# First-order Ham factors of the $T\otimes e$ problem

An orbital triplet coupled linearly to a doubly degenerate vibration of frequency $\omega$ has a threefold vibronic ground level. Within that level, an electronic operator of symmetry $\Gamma$ is multiplied by a reduction factor, the first-order Ham factor $K(\Gamma)$. The two derivations below give

$$K(A_1)=K(E)=1,\qquad K(T_1)=K(T_2)=\exp\left(-\frac{3E_{\rm JT}}{2\hbar\omega}\right),$$

where $E_{\rm JT}$ is the amount by which the coupling lowers the ground energy.

## The model and the quantity to be found

Take an isolated $T_2$ orbital triplet at a site of symmetry $T_d$. Its real states $|1\rangle,|2\rangle,|3\rangle$ transform as $yz$, $zx$, $xy$. Couple it to one harmonic $e$ mode of effective mass $\mu$, whose coordinates $Q_\theta,Q_\epsilon$ transform as $3z^2-r^2$ and $\sqrt3\,(x^2-y^2)$. With a real coupling constant $V$,

$$H=\frac{P_\theta^2+P_\epsilon^2}{2\mu}+\frac{\mu\omega^2}{2}\left(Q_\theta^2+Q_\epsilon^2\right)+V\left(Q_\theta\mathcal E_\theta+Q_\epsilon\mathcal E_\epsilon\right),$$

$$\mathcal E_\theta=\mathrm{diag}\left(\tfrac12,\tfrac12,-1\right),\qquad \mathcal E_\epsilon=\mathrm{diag}\left(-\tfrac{\sqrt3}{2},\tfrac{\sqrt3}{2},0\right).$$

Introduce the dimensionless coordinate $\mathbf q=\sqrt{\mu\omega/\hbar}\,(Q_\theta,Q_\epsilon)$, its momentum $\mathbf p=-i\nabla_q$, and the constants

$$k=\frac{V}{\sqrt{\mu\hbar\omega^3}},\qquad g=\frac{k^2}{2}.$$

Measure energies in units of $\hbar\omega$ from the zero-point level of the uncoupled mode, so that $h=H/\hbar\omega-1$.

> **Predict.** Can $h$ carry the system from $|1\rangle$ to $|2\rangle$? What does your answer imply for the form of its eigenstates?

Both coupling matrices are diagonal, so it cannot. The Hamiltonian separates into three vibrational problems, one for each orbital:

$$h_i=h_0+k\,\mathbf n_i\cdot\mathbf q,\qquad h_0=\tfrac12\left(\mathbf p^2+\mathbf q^2\right)-1. \tag{1}$$

The vectors $\mathbf n_i$ collect the diagonal entries of $\mathcal E_\theta$ and $\mathcal E_\epsilon$:

$$\mathbf n_1=\left(\tfrac12,-\tfrac{\sqrt3}{2}\right),\qquad \mathbf n_2=\left(\tfrac12,\tfrac{\sqrt3}{2}\right),\qquad \mathbf n_3=(-1,0).$$

They are unit vectors with $\mathbf n_i\cdot\mathbf n_j=-\tfrac12$ for $i\ne j$. A rotation of the $\mathbf q$ plane by $2\pi/3$ permutes them cyclically, so the three $h_i$ have the same spectrum.

Each $h_i$ is a Schrödinger operator with a real, smooth, confining potential. By the nodeless ground-state theorem, its ground function $\chi_i(\mathbf q)$ is nondegenerate and can be chosen positive. We adopt this phase and normalise $\chi_i$. The vibronic ground triplet is then

$$|\Psi_i\rangle=|i\rangle\,\chi_i(\mathbf q),\qquad i=1,2,3.$$

The electronic operators on the triplet decompose as $T_2\otimes T_2=A_1+E+T_1+T_2$. With the Levi-Civita symbol $e_{abc}$, the following nine matrices form a basis for them.

| Symmetry | Matrices | Nonzero entries |
|---|---|---|
| $A_1$ | identity | diagonal |
| $E$ | $\mathcal E_\theta,\ \mathcal E_\epsilon$ | diagonal |
| $T_1$ | $(l_a)_{bc}=-i\,e_{abc}$ | off-diagonal |
| $T_2$ | $(\tau_a)_{bc}=\lvert e_{abc}\rvert$ | off-diagonal |

The index $a=1,2,3$ stands for $x,y,z$, and the $l_a$ are the components of an effective angular momentum $l=1$. For an operator $O$ of symmetry $\Gamma$ that does not act on $\mathbf q$, define the Ham factor by

$$\langle\Psi_i|O|\Psi_j\rangle=K(\Gamma)\,\langle i|O|j\rangle .$$

> **Predict.** There are four symmetry types. How many different numbers remain to be calculated?

One number remains. The product form of the states gives

$$\langle\Psi_i|O|\Psi_j\rangle=\langle i|O|j\rangle\,\langle\chi_i|\chi_j\rangle .$$

Diagonal entries are multiplied by the norm of $\chi_i$, which is 1. Off-diagonal entries are multiplied by an overlap $s=\langle\chi_i|\chi_j\rangle$, which is real and, by the threefold rotation, the same for every pair $i\ne j$. The table therefore yields

$$K(A_1)=K(E)=1,\qquad K(T_1)=K(T_2)=s. \tag{2}$$

Each route must now find $s$ and express it through the energy lowering.

## Route 1: displaced oscillators in coordinate space

### Locate the wells

> **Predict.** A linear term is added to an isotropic parabola. Which of these change: the position of the minimum, its depth, the curvature?

Completing the square in (1) gives

$$h_i=\tfrac12\mathbf p^2+\tfrac12\left|\mathbf q+k\mathbf n_i\right|^2-\frac{k^2}{2}-1 .$$

The minimum moves to $\mathbf q=-k\mathbf n_i$ and drops by $k^2/2=g$, while the curvature is unchanged. Each $h_i$ is a displaced two-dimensional oscillator with eigenvalues $N-g$, where $N=0,1,2,\dots$ counts the quanta. In ordinary units the lowering is

$$E_{\rm JT}=g\,\hbar\omega=\frac{V^2}{2\mu\omega^2}.$$

The positive, normalised ground function is the Gaussian centred on the new minimum:

$$\chi_i(\mathbf q)=\frac{1}{\sqrt\pi}\exp\left(-\tfrac12\left|\mathbf q+k\mathbf n_i\right|^2\right).$$

### Measure their separation

> **Predict.** Each minimum lies at a distance $|k|$ from the origin. How far apart are two minima?

The minima form an equilateral triangle. The square of its side $d$ is

$$d^2=k^2\left|\mathbf n_i-\mathbf n_j\right|^2=k^2\left(2-2\,\mathbf n_i\cdot\mathbf n_j\right)=3k^2=6g .$$

### Integrate the product

> **Predict.** The product of two of these Gaussians is again a Gaussian. Where is its centre, and what constant stands in front?

Put $\mathbf m=\tfrac12k(\mathbf n_i+\mathbf n_j)$, so that $-\mathbf m$ is the midpoint between the wells. The parallelogram identity gives

$$\left|\mathbf q+k\mathbf n_i\right|^2+\left|\mathbf q+k\mathbf n_j\right|^2=2\left|\mathbf q+\mathbf m\right|^2+\tfrac12d^2 .$$

The product is thus centred on the midpoint and carries the constant $e^{-d^2/4}$:

$$s=\frac{e^{-d^2/4}}{\pi}\int e^{-|\mathbf q+\mathbf m|^2}\,d^2q=e^{-d^2/4},$$

since the integral over the plane equals $\pi$. Inserting $d^2=6g$ and using (2),

$$K(T_1)=K(T_2)=e^{-3g/2}=\exp\left(-\frac{3E_{\rm JT}}{2\hbar\omega}\right). \tag{3}$$

## Route 2: summing the perturbation series in imaginary time

This route starts again from (1) and (2). It works with the uncoupled oscillator and uses no explicit form of $\chi_i$.

### Project out the ground state

Let $|0\rangle$ be the vibrational vacuum, with $h_0|0\rangle=0$.

> **Predict.** Apply $e^{-th_i}$ to $|0\rangle$ and normalise the result. What is left as the real parameter $t$ grows without bound?

Expand $|0\rangle$ in the eigenstates of $h_i$. Each component is multiplied by the exponential of $-t$ times its eigenvalue, so the lowest component present outgrows the others. The vacuum and $\chi_i$ are both positive functions, hence their overlap is positive. The normalised vector therefore tends to $\chi_i$, with the chosen phase.

Define

$$Z_{ij}(t)=\langle0|e^{-th_i}e^{-th_j}|0\rangle .$$

The squared norm of $e^{-th_i}|0\rangle$ is $Z_{ii}$. The energy lowering and the overlap are then the limits

$$\frac{E_{\rm JT}}{\hbar\omega}=\lim_{t\to\infty}\frac{\ln Z_{ii}}{2t},\qquad s=\lim_{t\to\infty}\frac{Z_{ij}}{\sqrt{Z_{ii}Z_{jj}}}\quad(i\ne j). \tag{4}$$

### Expand in the coupling

Write $q_\gamma=(a_\gamma+a_\gamma^\dagger)/\sqrt2$ for $\gamma=\theta,\epsilon$, with $[a_\gamma,a_\delta^\dagger]=\delta_{\gamma\delta}$. In the interaction picture,

$$q_\gamma(u)=e^{uh_0}q_\gamma e^{-uh_0}=\frac{a_\gamma e^{-u}+a_\gamma^\dagger e^{u}}{\sqrt2}.$$

Let $\mathcal T$ place larger values of $u$ to the left. Assign the Dyson series of $e^{-th_j}$ to the interval $-t<u<0$ and that of $e^{-th_i}$ to $0<u<t$. The leftover factors $e^{-th_0}$ act on the vacuum and give 1, so

$$Z_{ij}=\langle0|\,\mathcal T\exp\left[-\int_{-t}^{t}\mathbf f(u)\cdot\mathbf q(u)\,du\right]|0\rangle ,$$

where $\mathbf f=k\mathbf n_j$ for $u<0$ and $\mathbf f=k\mathbf n_i$ for $u>0$. The change of orbital thus appears as a force that changes direction at $u=0$.

In the vacuum average of two coordinates, the earlier one creates a quantum and the later one destroys it:

$$\langle0|\mathcal T\,q_\gamma(u)\,q_\delta(v)|0\rangle=\tfrac12\,\delta_{\gamma\delta}\,e^{-|u-v|}.$$

> **Predict.** The term of order $2m$ in the series carries $1/(2m)!$. In how many ways can its $2m$ coordinates be paired, and what function does the sum become?

Wick's theorem applies because $h_0$ is quadratic and the average is taken in its vacuum. Odd orders vanish. Order $2m$ has $(2m-1)!!=(2m)!/(2^m m!)$ pairings, each of which contributes $C^m$, with

$$C=\tfrac12\int_{-t}^{t}\!\int_{-t}^{t}\mathbf f(u)\cdot\mathbf f(v)\,e^{-|u-v|}\,du\,dv .$$

The series converges for every finite $C$:

$$Z_{ij}=\sum_{m=0}^\infty\frac{1}{m!}\left(\frac C2\right)^m=e^{C/2}.$$

### Evaluate the double integral

Divide the square of integration into four quadrants. In two of them $u$ and $v$ have the same sign, the force product is $k^2$, and the integral is

$$2\int_0^t du\int_0^u dv\,e^{-(u-v)}=2\left(t-1+e^{-t}\right).$$

In the other two the signs differ, the force product is $k^2\,\mathbf n_i\cdot\mathbf n_j$, and the integral is

$$\int_0^t du\int_{-t}^0 dv\,e^{-(u-v)}=\left(1-e^{-t}\right)^2 .$$

Adding the four quadrants and using $k^2=2g$,

$$\ln Z_{ij}=2g\left(t-1+e^{-t}\right)+g\,\mathbf n_i\cdot\mathbf n_j\left(1-e^{-t}\right)^2. \tag{5}$$

> **Predict.** Which term of (5) fixes the energy, and which survives in the ratio in (4)?

The first term grows as $2gt$ while the second stays bounded, so (4) gives $E_{\rm JT}=g\hbar\omega$. The first term is independent of the orbital labels and cancels from the ratio. The second leaves the difference $\mathbf n_i\cdot\mathbf n_j-1=-\tfrac32$:

$$\frac{Z_{ij}}{\sqrt{Z_{ii}Z_{jj}}}=\exp\left[-\tfrac32\,g\left(1-e^{-t}\right)^2\right]\quad(i\ne j).$$

Letting $t\to\infty$ gives

$$K(T_1)=K(T_2)=e^{-3g/2}=\exp\left(-\frac{3E_{\rm JT}}{2\hbar\omega}\right),$$

in agreement with (3).

## What each route assumes

**Shared premises.** Both routes take an isolated triplet in cubic symmetry, a harmonic $e$ mode, coupling linear in its coordinates, and no coupling to modes of other symmetry. The factors refer to the ground vibronic triplet and to operators that do not act on the vibration. Neither route truncates an expansion in $V$, so (3) holds for every $g\ge0$. The words "first-order" refer to the added perturbation $O$, whose first-order effect is its matrix within the ground triplet.

Neither route drops a non-adiabatic term. The orbitals $|i\rangle$ diagonalise the potential at every $\mathbf q$ and do not depend on $\mathbf q$, so their derivative couplings vanish.

**Route 1** needs the explicit ground function of each well. Linear coupling ensures that the wells are translated copies of one parabola, so the Gaussians have equal widths. The exponent then follows from the distance between their centres.

**Route 2** needs a nondegenerate ground state of each $h_i$, separated from the next level and not orthogonal to the vacuum. The confining potential and the nodeless theorem supply these conditions. It also needs a quadratic $h_0$ and a perturbation linear in $\mathbf q$, so that the pairings sum to $e^{C/2}$. The exponent then follows from the contractions that connect the two sides of $u=0$.

> **Predict.** Add anharmonic or quadratic coupling terms in $Q_\theta,Q_\epsilon$ that respect the symmetry and keep the potential confining. Which part of the result is still proved?

Equation (2) is. The twofold rotations about $x$, $y$ and $z$ leave both coordinates unchanged and give the three orbitals three different patterns of signs. A symmetric potential built from these coordinates therefore has no off-diagonal orbital elements, and the argument for (2) goes through. The exponential (3) used the harmonic and linear premises in both routes, so $s$ must be recalculated.

> **Predict.** Keep the coupling linear and harmonic, but use several independent $e$ modes. How do their contributions combine?

In Route 1 the ground function is a product over modes, so the overlaps multiply. In Route 2 contractions between different modes vanish, so the logarithms add. With frequencies $\omega_r$ and energy lowerings $E_r$, both give

$$K(T_1)=K(T_2)=\exp\left(-\frac32\sum_r\frac{E_r}{\hbar\omega_r}\right).$$

## A model of the $^5T_2$ term of Cr²⁺ in ZnSe

Model the ion on a zinc site as an isolated $^5T_2$ term with spin $S=2$, coupled to one $e$ mode. Add the effective spin–orbit interaction $\lambda\,\mathbf l\cdot\mathbf S$, and quote energies as wavenumbers. Assume $E_{\rm JT}$ = 300 cm⁻¹ and $|\lambda|$ = 50 cm⁻¹.

Compare two choices of the mode. The first is a soft mode with an assumed quantum of 75 cm⁻¹. For the second, assume that the quantum equals the transverse optical (TO) phonon wavenumber of ZnSe, 213 cm⁻¹ (compiled value, Talwar 2016). The results below belong to this model.

> **Predict.** At equal $E_{\rm JT}$, which mode reduces the spin–orbit splitting more? Is the splitting by an electronic perturbation proportional to $\mathcal E_\theta$ reduced as well?

The soft mode has the larger $g$ and hence the smaller $K=K(T_1)$. A perturbation proportional to $\mathcal E_\theta$ keeps its full first-order splitting with either mode, since $K(E)=1$.

The vibronic Hamiltonian does not act on spin, so the first-order spin–orbit operator is $K\lambda\,\mathbf l\cdot\mathbf S$. Coupling $l=1$ to $S=2$ gives $J=1,2,3$, for which $\mathbf l\cdot\mathbf S=\tfrac12[J(J+1)-8]=-3,-1,2$. The first-order levels therefore span $5|\lambda|K$, compared with 250 cm⁻¹ without vibronic coupling.

| Mode | $g$ | $K(T_1)=K(T_2)$ | First-order span (cm⁻¹) |
|---|---|---|---|
| soft | 4 | 0.00248 | 0.620 |
| TO | 1.41 | 0.121 | 30.2 |

> **Predict.** The vector $l_x|\Psi_3\rangle$ has norm 1, but its weight within the ground triplet is $K^2$. Where is the rest?

It lies in the excited levels of well 2. To find the weights, set $i=j$ in (5) and expand:

$$Z_{ii}=\exp\left[g\left(2t-1+e^{-2t}\right)\right]=\sum_{N=0}^\infty\frac{e^{-g}g^N}{N!}\,e^{-2t(N-g)} .$$

A ground Gaussian centred at a distance $|k|$ from a well thus has the weight $e^{-g}g^N/N!$ in level $N$ of that well. Neighbouring wells are $\sqrt3\,|k|$ apart, so their weights follow on replacing $g$ by $3g$. The weight for $N=0$ is $e^{-3g}=K^2$, as required.

The levels with $N\ge1$ enter at second order in $\lambda$, with energy denominators $N\hbar\omega$. From orbital 3, the term $l_xS_x$ leads to well 2 and the term $l_yS_y$ leads to well 1. The block of the second-order effective Hamiltonian within $\Psi_3$ is therefore

$$-\frac{\lambda^2G}{\hbar\omega}\left(S_x^2+S_y^2\right)=-\frac{\lambda^2G}{\hbar\omega}\left(6-S_z^2\right),\qquad G=e^{-3g}\sum_{N=1}^\infty\frac{(3g)^N}{N\,N!}.$$

Its eigenvalues span $4\lambda^2G/\hbar\omega$. For the TO choice this is 14.4 cm⁻¹, smaller than the first-order span. For the soft mode it is 12.3 cm⁻¹, larger than the first-order span, so the spin–orbit levels of that model cannot be found from $K(T_1)$ alone.

How soft must the mode be for the second-order span to exceed the first-order one? The figure shows both against $\hbar\omega$ at fixed $E_{\rm JT}$ = 300 cm⁻¹ and $|\lambda|$ = 50 cm⁻¹. As the mode softens, the first-order span falls exponentially with $g$ while the second-order span hardly changes, and the curves cross between the TO mode at 213 cm⁻¹ and the soft mode at 75 cm⁻¹.

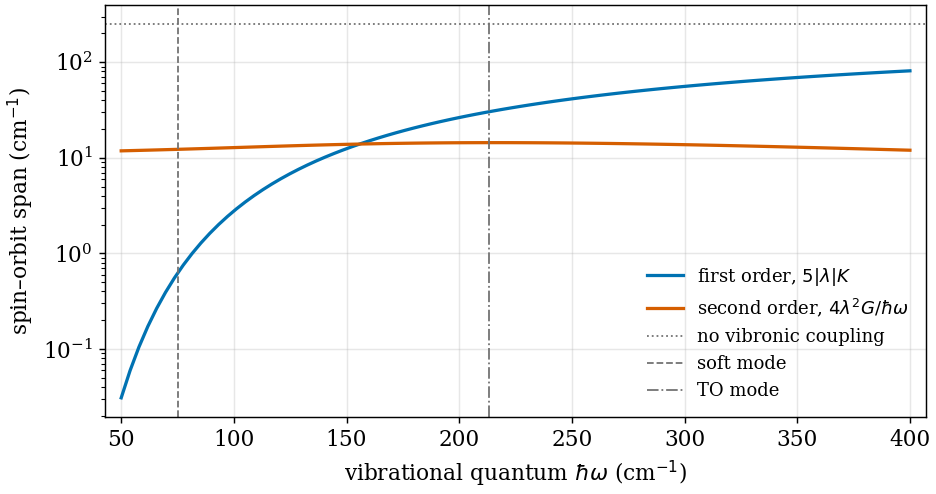

